One-point Hedin model at u = 100: why does converged GW0 miss the exact y?

QUESTION

I'm using the dimensionless one-point model

y(x) = 1 + x y(x) − u y′(x), u > 0,

where y plays the Green's function, x an external source and u the fixed screened interaction. Taking the solution that tends to 1/(1 − x) as u → 0⁺, I get

y(0) = √(π/(2u)) exp(1/(2u)) erfc(1/√(2u)).

GW0 at x = 0 gives y = 1 − u y² instead, which I solve by iterating y → 1/(1 + u y) from y = 1. For u = 100 the closed form gives 0.1159, but the iteration settles at 0.09512. Did I land on the wrong root? If not, which assumption causes the gap, and how much of it does the first correction recover?

ANSWER

You have the right root. The gap comes from setting the vertex Γ to 1, and the first vertex correction raises your GW0 value by 22.6 %.

First, the iteration. The GW0 roots are [−1 ± √(1 + 4u)]/(2u). Call the one with the plus sign g; it tends to 1 as u → 0⁺, as the noninteracting limit requires. Start from any y₀ ≥ 0 and call the next two iterates y₁ and y₂. Then

y₂ − g = u² g² y₁ y₂ (y₀ − g).

Since y₁ y₂ = y₁/(1 + u y₁) < 1/u, two steps shrink the error by a factor below u g² = 1 − g < 1. The iteration therefore converges to g for every u > 0, and the gap belongs to the GW0 equation itself.

Where the assumption enters

Define the self-energy Σ by 1/y = 1 − x − Σ, and the vertex by Γ = −d(1/y)/dx = 1 + dΣ/dx. The second definition also says y′ = y² Γ. Dividing your differential equation by y gives

Σ = −u y′/y = −u y Γ.

So far nothing has been approximated. GW0 now drops dΣ/dx and sets Γ = 1, which amounts to replacing y′ by y²:

g(x) = 1 + x g(x) − u g(x)².

This solution contradicts its own premise. Differentiating it at x = 0 gives g′ = g/(1 + 2u g), so its actual response corresponds to g′/g² = 0.525 at u = 100, where GW0 assumed 1.

The first correction

Put the dropped piece back with a counting parameter λ:

y = 1 + x y − u [y² + λ (y′ − y²)].

λ = 0 is GW0 and λ = 1 is your original equation. Expand formally, y = g + λ d + …, and collect the terms linear in λ at x = 0:

d = −2u g d + u (g² − g′)

d = u (g² − g′)/(1 + 2u g).

Insert g′ = g/(1 + 2u g), then use g + u g² = 1 to get g² − g′ = u g³/(1 + 2u g). With (1 + 2u g)² = 1 + 4u, the result is

d = u² g³/(1 + 4u).

A weak-coupling check: GW0 expands as 1 − u + 2u² − …, while the exact solution has the asymptotic series 1 − u + 3u² − …. The correction starts as d = u² + …, which supplies the missing u².

How large it is at u = 100

Setting λ = 1 and stopping at first order:

• GW0: g = 0.09512
• first correction: d = 0.02147
• corrected value: g + d = 0.1166
• exact value: y = 0.1159

The correction is 103 % of the gap, so it overshoots slightly. The corrected value is 0.57 % above the exact one.

Why strong coupling doesn't remove the gap

Since u g = (√(1 + 4u) − 1)/2, the relative size of the correction is

d/g = (1/4) [1 − 1/√(1 + 4u)]².

This grows with u and tends to 1/4. The correction therefore falls with the same power of u as y itself, and it changes the leading coefficient. Expanding each expression for large u gives

• GW0: y = u^(−1/2) − (1/2) u^(−1) + …
• GW0 + d: y = (5/4) u^(−1/2) − (7/8) u^(−1) + …
• exact: y = √(π/2) u^(−1/2) − u^(−1) + …

with √(π/2) = 1.2533. GW0 gets the power u^(−1/2) right and its coefficient wrong. The first vertex correction moves both coefficients towards the exact ones.

GW0 falls steadily further below the exact value as u grows and levels off towards √(2/π) = 0.798 of it, while the corrected value stays close to the exact one throughout. The curves show g and g + d, each divided by the exact y, against u at x = 0.

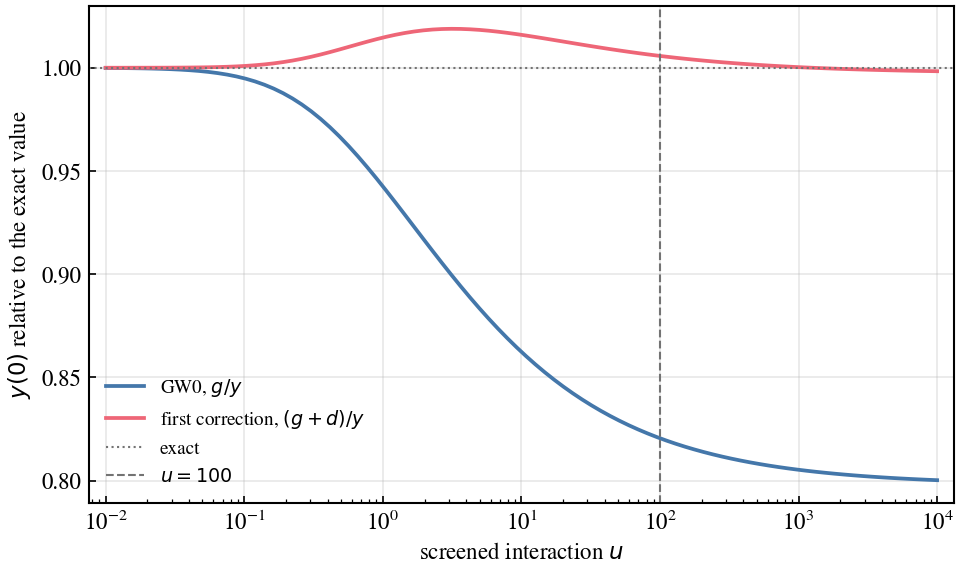

The same laws give the vertex that GW0 would have needed. From Σ = −u y Γ and 1/y = 1 − Σ at x = 0,

Γ = (1 − y)/(u y²).

For the exact y this tends to 2/π as u → ∞, and at u = 100 it equals 0.658. It does not approach 1, so making u larger will not bring your converged GW0 value into relative agreement with the exact solution.